# Estimating the nitrogen demand of titanium nitride growth

In reactive sputtering, ions knock titanium atoms off a target, and the atoms bind nitrogen as they form a film of TiN. If singly charged ions carry a current $I$ and each ejects $Y$ titanium atoms, the film needs

$$q=\frac{YI}{2e}$$

molecules of N$_2$ per second, where $e$ is the elementary charge. The 2 appears because each molecule supplies two nitrogen atoms. The formula contains no pressure, so it gives the dotted horizontal line below, in standard cubic centimetres per minute (sccm). The curves come from a steady-state model of the target, film and pump, with assumed round values for sticking and yields. $Y_m$ and $Y_c$ are the titanium yields of bare and nitrided target.

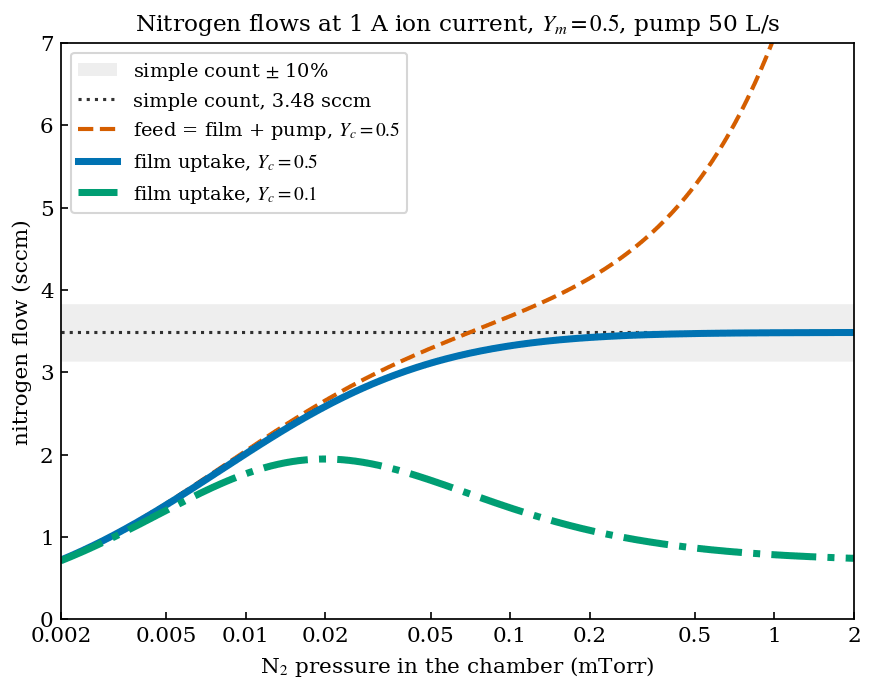

Take the grey band, ±10%, as the tolerance. When both target states emit equally well, the film's uptake (blue) enters the band just above 0.05 mTorr and stays there to the end of the plot, at 2 mTorr. Over that range the simple formula is good enough for the nitrogen consumed by the film.

For the gas feed, which must also supply the pump, the range is much narrower. The orange curve lies in the band only from about 0.04 to 0.13 mTorr, and part of this agreement is cancellation. Find where orange crosses the dotted line, then drop vertically to blue. The gap, about 0.25 sccm, is gas lost to the pump, and the film is short by exactly that amount. Since the titanium supply is fixed here, the film's N/Ti ratio is the blue height divided by the dotted height: $1-0.25/3.48\approx0.93$. A feed that matches the formula perfectly therefore grows a film lacking 7% of its nitrogen.

Both ranges require the titanium yield to survive nitriding. If it drops to 0.1 (teal), compare the top of the curve with the lower edge of the band: no pressure brings the uptake within tolerance. To the left of the maximum, scarce nitrogen limits the uptake; far to the right, scarce titanium does.